\section*{SETTLE: placing a rigid isosceles triatomic without iteration}

A time step that ignores the bonds of a rigid molecule distorts it, and the constraint forces that restore its shape obey three coupled quadratic equations. We derive their solution in closed form, the SETTLE algorithm, by trading the three unknown force strengths for three angles that can be found one after another.

\subsection*{1. Premises}

\textbf{The molecule.} Three point masses form an isosceles triangle. The apex $a$ has mass $m_a$, the base sites $b$ and $c$ have equal masses $m_c=m_b$, and the total mass is $M=m_a+2m_b$. The two legs have length $d$ and enclose an angle $\chi$ with $0<\chi<\pi$. The height and the half base are
\begin{equation}
h=d\cos(\chi/2),\qquad r_c=d\sin(\chi/2).
\end{equation}
The old positions $\mathbf Q_i$, at the start of the step, have this shape.

\textbf{The free step.} Let $\mathbf Q_i^-$ be the positions one step $\Delta t$ earlier, and let $\mathbf F_i$ be the forces other than the constraint forces. The Verlet rule without constraints gives the free positions
\begin{equation}\label{eq:free}
\mathbf U_i=2\mathbf Q_i-\mathbf Q_i^-+\frac{\Delta t^2}{m_i}\mathbf F_i .
\end{equation}

\textbf{The constraint forces.} They act in equal and opposite pairs along the sides of the \emph{old} triangle. The new positions $\mathbf S_i$ therefore satisfy
\begin{equation}\label{eq:shake}
\mathbf g_i\equiv m_i(\mathbf S_i-\mathbf U_i)=\sum_{j\ne i}\lambda_{ij}(\mathbf Q_i-\mathbf Q_j),\qquad \lambda_{ij}=\lambda_{ji}.
\end{equation}
Here $\mathbf g_i$ is $\Delta t^2$ times the constraint force on site $i$, so each multiplier $\lambda_{ij}$ has the dimension of mass. The multipliers must be such that
\begin{equation}\label{eq:bonds}
|\mathbf S_a-\mathbf S_b|^2=|\mathbf S_a-\mathbf S_c|^2=d^2,\qquad |\mathbf S_b-\mathbf S_c|^2=4r_c^2 .
\end{equation}
We call \eqref{eq:shake} and \eqref{eq:bonds} the SHAKE equations. The SHAKE method solves them iteratively, adjusting one multiplier at a time until all three lengths are restored.

\subsection*{2. Eliminating the multipliers}

\begin{quote}
\textbf{Predict.} Without knowing the $\lambda_{ij}$, what can you say about the sum of the $\mathbf g_i$, their components normal to the old plane, and their torque?
\end{quote}

Let $\mathbf e_z$ be a unit normal to the old plane. In the sum of the $\mathbf g_i$ each pair cancels. Every side of the old triangle is perpendicular to $\mathbf e_z$. The torque of the pair $ij$, taken at the old positions, is $\lambda_{ij}(\mathbf Q_i-\mathbf Q_j)\times(\mathbf Q_i-\mathbf Q_j)=\mathbf 0$. Hence
\begin{equation}\label{eq:three}
\sum_i\mathbf g_i=\mathbf 0,\qquad \mathbf e_z\cdot\mathbf g_i=0,\qquad \mathbf e_z\cdot\sum_i\mathbf Q_i\times\mathbf g_i=0 .
\end{equation}

\begin{quote}
\textbf{Predict.} Have we lost information? Could a set of vectors $\mathbf g_i$ satisfy \eqref{eq:three} without having the form \eqref{eq:shake}? Count dimensions.
\end{quote}

Triples of vectors in the old plane form a space of six dimensions. Zero sum imposes two linear conditions on it. Zero torque imposes a third, which is independent of them because a couple has zero sum and nonzero torque. The solutions of \eqref{eq:three} thus form a space of three dimensions.

The linear map from the three multipliers to the $\mathbf g_i$ lands in this space, and it is one-to-one. Indeed, $\mathbf g_a=\mathbf 0$ forces $\lambda_{ab}=\lambda_{ac}=0$, since the two legs are not parallel, and $\mathbf g_b=\mathbf 0$ then forces $\lambda_{bc}=0$. A one-to-one linear map between spaces of equal finite dimension is onto. So \eqref{eq:three} is \emph{equivalent} to \eqref{eq:shake}, and our task is to place a triangle of the right shape so that \eqref{eq:three} holds.

\subsection*{3. The centre-of-mass frame}

The first condition in \eqref{eq:three} says that the new and the free positions have the same centre of mass $\mathbf G$. With $\mathbf G_0$ for the old centre of mass,
\begin{equation}
\mathbf G=\frac1M\sum_i m_i\mathbf U_i,\qquad \mathbf G_0=\frac1M\sum_i m_i\mathbf Q_i .
\end{equation}
We define the relative positions
\begin{equation}
\mathbf q_i=\mathbf Q_i-\mathbf G_0,\qquad \mathbf u_i=\mathbf U_i-\mathbf G,\qquad \mathbf s_i=\mathbf S_i-\mathbf G .
\end{equation}
Then $\mathbf g_i=m_i(\mathbf s_i-\mathbf u_i)$. Because the $\mathbf g_i$ sum to zero, their torque does not depend on the origin, and we may replace $\mathbf Q_i$ by $\mathbf q_i$ in \eqref{eq:three}.

Equal base masses put the centre of mass on the symmetry axis, at a distance $r_a$ from the apex and $r_b$ from the base. From $r_a+r_b=h$ and $m_ar_a=2m_br_b$,
\begin{equation}
r_a=\frac{2m_b}{M}h,\qquad r_b=\frac{m_a}{M}h .
\end{equation}
We choose right-handed axes tied to the old triangle:
\begin{equation}\label{eq:axes}
\mathbf e_x=\frac{\mathbf q_c-\mathbf q_b}{2r_c},\qquad \mathbf e_y=\frac{\mathbf q_a}{r_a},\qquad \mathbf e_z=\mathbf e_x\times\mathbf e_y .
\end{equation}
All components from here on refer to these axes. The old positions $\mathbf q_i=(X_i,Y_i,0)$ are
\begin{equation}\label{eq:old}
\mathbf q_a=(0,r_a,0),\qquad \mathbf q_b=(-r_c,-r_b,0),\qquad \mathbf q_c=(r_c,-r_b,0).
\end{equation}
The free positions $\mathbf u_i=(x_i,y_i,z_i)$ are known numbers, and they obey $\sum_i m_i\mathbf u_i=\mathbf 0$.

\subsection*{4. Three angles}

By \eqref{eq:bonds} the new triangle is congruent to the old one, and in relative coordinates both have their centre of mass at the origin. Thus $\mathbf s_i=D\mathbf q_i$ for an orthogonal matrix $D$. We may take $D$ to be a proper rotation, because the reflection $z\to-z$ leaves every $\mathbf q_i$ unchanged and can be used to reverse the sign of the determinant.

\begin{quote}
\textbf{Predict.} We shall build $D$ from rotations about the three fixed axes. Which of them should act last if the condition on the $z$ components is to involve as few angles as possible?
\end{quote}

The rotation about $z$ should act last, since it changes no $z$ component. We write
\begin{equation}\label{eq:D}
D=R_z(\theta)\,R_x(\phi)\,R_y(\psi),
\end{equation}
with the active, right-handed rotations
\begin{equation}
R_y(\psi)=\begin{pmatrix}\cos\psi&0&\sin\psi\\0&1&0\\-\sin\psi&0&\cos\psi\end{pmatrix},\qquad
R_x(\phi)=\begin{pmatrix}1&0&0\\0&\cos\phi&-\sin\phi\\0&\sin\phi&\cos\phi\end{pmatrix},
\end{equation}
\begin{equation}
R_z(\theta)=\begin{pmatrix}\cos\theta&-\sin\theta&0\\\sin\theta&\cos\theta&0\\0&0&1\end{pmatrix}.
\end{equation}
The bottom row of \eqref{eq:D} is $(-\cos\phi\sin\psi,\ \sin\phi,\ \cos\phi\cos\psi)$. It runs through all unit vectors as $\psi$ makes a full turn and $\phi$ covers $[-\pi/2,\pi/2]$. Two rotations with the same bottom row differ by a final rotation about $z$. Every rotation therefore has the form \eqref{eq:D} with $\cos\phi\ge0$, which we adopt as a convention.

The rotation $R_y(\psi)$ leaves $\mathbf q_a$ fixed and sends $\mathbf q_b$ to $(-r_c\cos\psi,\,-r_b,\,r_c\sin\psi)$. The image of $\mathbf q_c$ follows on reversing the sign of $r_c$. Applying $R_x(\phi)$ next gives the tilted triangle $\mathbf t_i=(\xi_i,\eta_i,\zeta_i)$:
\begin{equation}\label{eq:tilted}
\begin{aligned}
\mathbf t_a&=(0,\ r_a\cos\phi,\ r_a\sin\phi),\\
\mathbf t_b&=(-r_c\cos\psi,\ -r_b\cos\phi-r_c\sin\psi\sin\phi,\ -r_b\sin\phi+r_c\sin\psi\cos\phi),\\
\mathbf t_c&=(r_c\cos\psi,\ -r_b\cos\phi+r_c\sin\psi\sin\phi,\ -r_b\sin\phi-r_c\sin\psi\cos\phi).
\end{aligned}
\end{equation}
The last rotation gives the new positions,
\begin{equation}\label{eq:new}
\mathbf s_i=(\xi_i\cos\theta-\eta_i\sin\theta,\ \ \xi_i\sin\theta+\eta_i\cos\theta,\ \ \zeta_i).
\end{equation}

\subsection*{5. The heights fix the tilt}

\begin{quote}
\textbf{Predict.} The second condition in \eqref{eq:three} reads $\zeta_i=z_i$. These are three equations for two angles. Which combinations isolate $\phi$ and $\psi$, and why is there no contradiction?
\end{quote}

The equation for the apex is $r_a\sin\phi=z_a$. The difference of the equations for $b$ and $c$ is $2r_c\sin\psi\cos\phi=z_b-z_c$. Hence, for $\cos\phi>0$,
\begin{equation}\label{eq:tilt}
\sin\phi=\frac{z_a}{r_a},\qquad \sin\psi=\frac{z_b-z_c}{2r_c\cos\phi}.
\end{equation}
The remaining equation is the sum for $b$ and $c$, namely $-2r_b\sin\phi=z_b+z_c$. It already holds, because the centre-of-mass relations give
\begin{equation}
z_b+z_c=-\frac{m_a}{m_b}z_a=-\frac{m_ar_a}{m_b}\sin\phi=-2r_b\sin\phi .
\end{equation}

The sign of $\cos\psi$ is still open. The $z$ component of the new normal $D\mathbf e_z$ is $\cos\phi\cos\psi$, so a negative $\cos\psi$ means that the normal has turned by more than a right angle in one step. We require the solution that tends to the old triangle as the free displacements $\mathbf U_i-\mathbf Q_i$ tend to zero. It has
\begin{equation}\label{eq:cosines}
\cos\phi=\sqrt{1-\sin^2\phi},\qquad \cos\psi=\sqrt{1-\sin^2\psi}.
\end{equation}
The tilted triangle \eqref{eq:tilted} is now fully known.

\subsection*{6. The torque fixes the last angle}

\begin{quote}
\textbf{Predict.} One condition and one unknown remain. In what way do $\sin\theta$ and $\cos\theta$ enter the torque?
\end{quote}

They enter linearly, because the torque is linear in the $\mathbf s_i$. Written in components, the last condition in \eqref{eq:three} is
\begin{equation}
\sum_i m_i\,(X_is_{iy}-Y_is_{ix})=\sum_i m_i\,(X_iy_i-Y_ix_i).
\end{equation}
Inserting \eqref{eq:new} and collecting terms gives
\begin{equation}\label{eq:theta}
\alpha\sin\theta+\beta\cos\theta=\gamma,
\end{equation}
where
\begin{equation}
\begin{aligned}
\alpha&=\sum_i m_i(X_i\xi_i+Y_i\eta_i),\\
\beta&=\sum_i m_i(X_i\eta_i-Y_i\xi_i),\\
\gamma&=\sum_i m_i(X_iy_i-Y_ix_i).
\end{aligned}
\end{equation}
To evaluate the sums, introduce the moments of inertia of the old triangle about the $x$ and $y$ axes,
\begin{equation}
I_x=m_ar_a^2+2m_br_b^2,\qquad I_y=2m_br_c^2 .
\end{equation}
In the products of \eqref{eq:old} and \eqref{eq:tilted}, terms odd in $r_c$ cancel between $b$ and $c$. This leaves
\begin{equation}
\begin{aligned}
\sum_i m_iX_i\xi_i&=I_y\cos\psi, &\qquad \sum_i m_iY_i\eta_i&=I_x\cos\phi,\\
\sum_i m_iX_i\eta_i&=I_y\sin\phi\sin\psi, &\qquad \sum_i m_iY_i\xi_i&=0 .
\end{aligned}
\end{equation}
For the right-hand side, \eqref{eq:old} gives
\begin{equation}
\gamma=m_br_c(y_c-y_b)-m_ar_ax_a+m_br_b(x_b+x_c).
\end{equation}
Using $m_b(x_b+x_c)=-m_ax_a$ and $r_a+r_b=h$, we arrive at
\begin{equation}\label{eq:abg}
\begin{aligned}
\alpha&=I_x\cos\phi+I_y\cos\psi,\\
\beta&=I_y\sin\phi\sin\psi,\\
\gamma&=m_br_c(y_c-y_b)-m_ahx_a .
\end{aligned}
\end{equation}

\begin{quote}
\textbf{Predict.} Can you obtain both $\sin\theta$ and $\cos\theta$ from \eqref{eq:theta} with a single square root? Look for a second linear combination whose square is known.
\end{quote}

Define $\delta=\alpha\cos\theta-\beta\sin\theta$. When we add its square to the square of \eqref{eq:theta}, the cross terms cancel and $\gamma^2+\delta^2=\alpha^2+\beta^2$. This fixes $\delta$ up to its sign. For vanishing free displacements the required solution has $\phi=\psi=\theta=0$, so that $\delta=I_x+I_y>0$. By continuity $\delta$ keeps this sign as long as it does not pass through zero, and we take
\begin{equation}\label{eq:delta}
\delta=\sqrt{\alpha^2+\beta^2-\gamma^2}.
\end{equation}
Equation \eqref{eq:theta} and the definition of $\delta$ are two linear equations for $\sin\theta$ and $\cos\theta$. Since $\alpha>0$ by \eqref{eq:abg}, they have the unique solution
\begin{equation}\label{eq:sol}
\sin\theta=\frac{\alpha\gamma-\beta\delta}{\alpha^2+\beta^2},\qquad
\cos\theta=\frac{\beta\gamma+\alpha\delta}{\alpha^2+\beta^2}.
\end{equation}
The squares of these expressions add up to $(\gamma^2+\delta^2)/(\alpha^2+\beta^2)=1$, so they do define an angle.

\subsection*{7. The result and its range}

The algorithm is now complete. Form $\mathbf G$, the axes \eqref{eq:axes} and the components of the $\mathbf u_i$. Find the tilt from \eqref{eq:tilt} and \eqref{eq:cosines}, then the last angle from \eqref{eq:abg}, \eqref{eq:delta} and \eqref{eq:sol}. Evaluate \eqref{eq:tilted} and \eqref{eq:new}, and return to the laboratory frame with
\begin{equation}\label{eq:lab}
\mathbf S_i=\mathbf G+s_{ix}\mathbf e_x+s_{iy}\mathbf e_y+s_{iz}\mathbf e_z .
\end{equation}
Once the constants of the geometry are stored, a step takes arithmetic and three square roots, with no iteration. Besides the premises of Section 1, we have used
\begin{equation}\label{eq:range}
|z_a|<r_a,\qquad |z_b-z_c|<2r_c\cos\phi,\qquad \gamma^2<\alpha^2+\beta^2 .
\end{equation}

\begin{quote}
\textbf{Predict.} Does converged SHAKE give the same positions? Could it succeed when one of the inequalities \eqref{eq:range} is strictly reversed?
\end{quote}

The positions \eqref{eq:lab} satisfy \eqref{eq:bonds} because they are a rigid copy of the old triangle. They satisfy \eqref{eq:three} by construction, and hence \eqref{eq:shake} by Section 2. Conversely, every solution of the SHAKE equations must obey \eqref{eq:tilt} and \eqref{eq:theta}, which leave two signs to choose. Under \eqref{eq:range} there is therefore one solution, and no other, with $\cos\psi>0$ and $\delta>0$. \emph{A SHAKE iteration that converges on this branch converges to the SETTLE positions.}

If the first or second inequality is strictly reversed, \eqref{eq:tilt} demands a sine of magnitude greater than one. If the third is strictly reversed, $\delta^2$ is negative. Choosing the other sign of $\cos\psi$ cannot repair this, since it leaves $\beta$ and $\gamma$ unchanged and does not increase $|\alpha|$. In each case the SHAKE equations have no real solution to which an iteration could converge.

The multipliers follow from the known vectors $\mathbf g_i=m_i(\mathbf s_i-\mathbf u_i)$. With \eqref{eq:old}, equation \eqref{eq:shake} gives $g_{ax}=r_c(\lambda_{ab}-\lambda_{ac})$, $g_{ay}=h(\lambda_{ab}+\lambda_{ac})$ and $g_{bx}=-r_c(\lambda_{ab}+2\lambda_{bc})$. Solving these,
\begin{equation}\label{eq:lambda}
\lambda_{ab}=\frac12\left(\frac{g_{ay}}{h}+\frac{g_{ax}}{r_c}\right),\quad
\lambda_{ac}=\frac12\left(\frac{g_{ay}}{h}-\frac{g_{ax}}{r_c}\right),\quad
\lambda_{bc}=-\frac{g_{bx}+r_c\lambda_{ab}}{2r_c}.
\end{equation}

\begin{quote}
\textbf{Predict.} Let all $\mathbf F_i$ vanish, and suppose that the previous step turned the molecule in its own plane by $\theta_0$, with $|\theta_0|<\pi/2$. What is $\theta$?
\end{quote}

The earlier relative positions are $R_z(-\theta_0)\mathbf q_i$, so \eqref{eq:free} gives
\begin{equation}
\mathbf u_i=(2-\cos\theta_0)\,\mathbf q_i+\sin\theta_0\ \mathbf e_z\times\mathbf q_i .
\end{equation}
All $z_i$ vanish, whence $\phi=\psi=0$, $\alpha=I_x+I_y$ and $\beta=0$. The part of $\mathbf u_i$ along $\mathbf q_i$ contributes nothing to $\gamma$, and the rest gives $\gamma=(I_x+I_y)\sin\theta_0$. Then \eqref{eq:sol} yields $\theta=\theta_0$: the molecule keeps turning at the same rate.

\subsection*{8. One step for a water model in ice Ih}

Consider one molecule in a simulation of ice Ih with a rigid four-site model of the TIP4P/Ice type. We take the fourth site to be massless and placed at $\mathbf Q_a+\kappa(\mathbf Q_b+\mathbf Q_c-2\mathbf Q_a)$, with constant $\kappa$. By the chain rule, a force on it passes to $a$, $b$ and $c$ with weights $1-2\kappa$, $\kappa$ and $\kappa$. These shares and the other forces from the surrounding lattice are contained in the $\mathbf F_i$, so the constraint problem is the three-site problem solved above.

For the model we assume the round values $d=96$~pm and $\chi=104.5^\circ$. The masses are given as $m_a=16$~amu for oxygen and $m_b=1$~amu for hydrogen. The numbers below belong to this assumed model. Its geometry has $r_a=6.530$~pm, $r_b=52.243$~pm and $r_c=75.906$~pm, with $I_x=6140.9$ and $I_y=11523.5$ in amu\,pm$^2$.

Let the free step produce these made-up displacements along the axes \eqref{eq:axes}:
\begin{equation}
\begin{aligned}
\mathbf U_a-\mathbf Q_a&=(0.3,\ -0.2,\ 0.6)\ \mathrm{pm},\\
\mathbf U_b-\mathbf Q_b&=(1.7,\ -3.0,\ 2.0)\ \mathrm{pm},\\
\mathbf U_c-\mathbf Q_c&=(2.4,\ 1.8,\ -3.0)\ \mathrm{pm}.
\end{aligned}
\end{equation}
They stretch the sides $ab$, $ac$ and $bc$ to $96.666$, $96.546$ and $152.670$~pm. The centre of mass moves by $\mathbf G-\mathbf G_0=(0.494,\ -0.244,\ 0.478)$~pm.

\begin{quote}
\textbf{Predict.} What are the signs of $\phi$ and $\psi$? Which site will the constraint forces move least?
\end{quote}

The oxygen rises farther than the centre of mass, and $b$ ends higher than $c$, so both angles are positive. Equation \eqref{eq:tilt} gives $\sin\phi=0.01872$ and $\sin\psi=0.03294$. Equations \eqref{eq:abg} and \eqref{eq:delta} give, in amu\,pm$^2$,
\begin{equation}
\alpha=17657.1,\qquad \beta=7.10,\qquad \gamma=547.20,\qquad \delta=17648.6.
\end{equation}
From \eqref{eq:sol}, $\sin\theta=0.03059$. The free and the new positions relative to $\mathbf G$, in pm, are as follows.

\begin{center}
\begin{tabular}{lrrrrr}
\hline
site & $x_i$ & $y_i$ & $s_{ix}$ & $s_{iy}$ & $z_i=s_{iz}$\\
\hline
$a$ (O) & $-0.194$ & $6.575$ & $-0.200$ & $6.526$ & $0.122$\\
$b$ (H) & $-74.701$ & $-54.998$ & $-74.230$ & $-54.576$ & $1.522$\\
$c$ (H) & $77.812$ & $-50.198$ & $77.426$ & $-49.842$ & $-3.478$\\
\hline
\end{tabular}
\end{center}

The oxygen is moved least, by $0.049$~pm, against $0.632$ and $0.525$~pm for the hydrogens. The new sides measure $96.000$, $96.000$ and $151.812$~pm, equal to $d$, $d$ and $2r_c$. The multipliers \eqref{eq:lambda} are $\lambda_{ab}=-0.007177$, $\lambda_{ac}=-0.006066$ and $\lambda_{bc}=0.000491$, in amu.

For a check that uses no angles, insert \eqref{eq:shake} into \eqref{eq:bonds} and solve for the three multipliers by Newton's method, starting from zero. Measure the distance of each iterate from the SETTLE positions as the root of the summed squares of the nine coordinate differences. This distance is $0.0027$~pm after one iteration, $3.4 \times 10^{-8}$~pm after two, and less than $1 \times 10^{-9}$~pm after three. The iterative solution of the SHAKE equations thus converges to the positions that the closed form gives in one pass.

How much larger could the free step be before the solution ceases to exist? The plot shows the three conditions \eqref{eq:range} as ratios that must stay below one, when all the displacements $\mathbf U_i-\mathbf Q_i$ of this example are multiplied by a common factor $f$ at fixed masses and geometry. The step just computed, $f=1$, lies far inside the range; the torque condition is the first to fail, at $f=23$, just beyond which the heights can still be matched but no angle $\theta$ satisfies \eqref{eq:theta}.

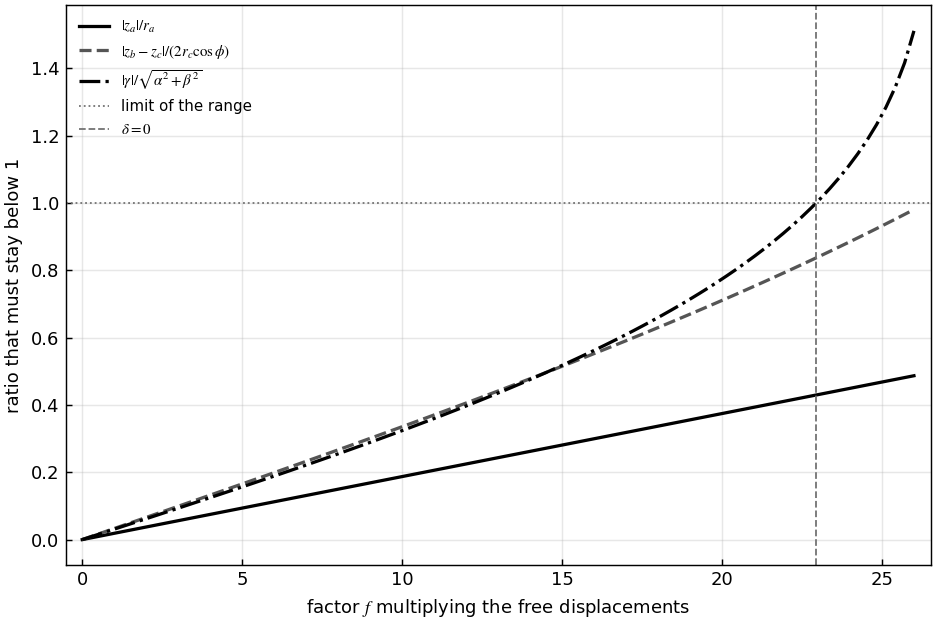

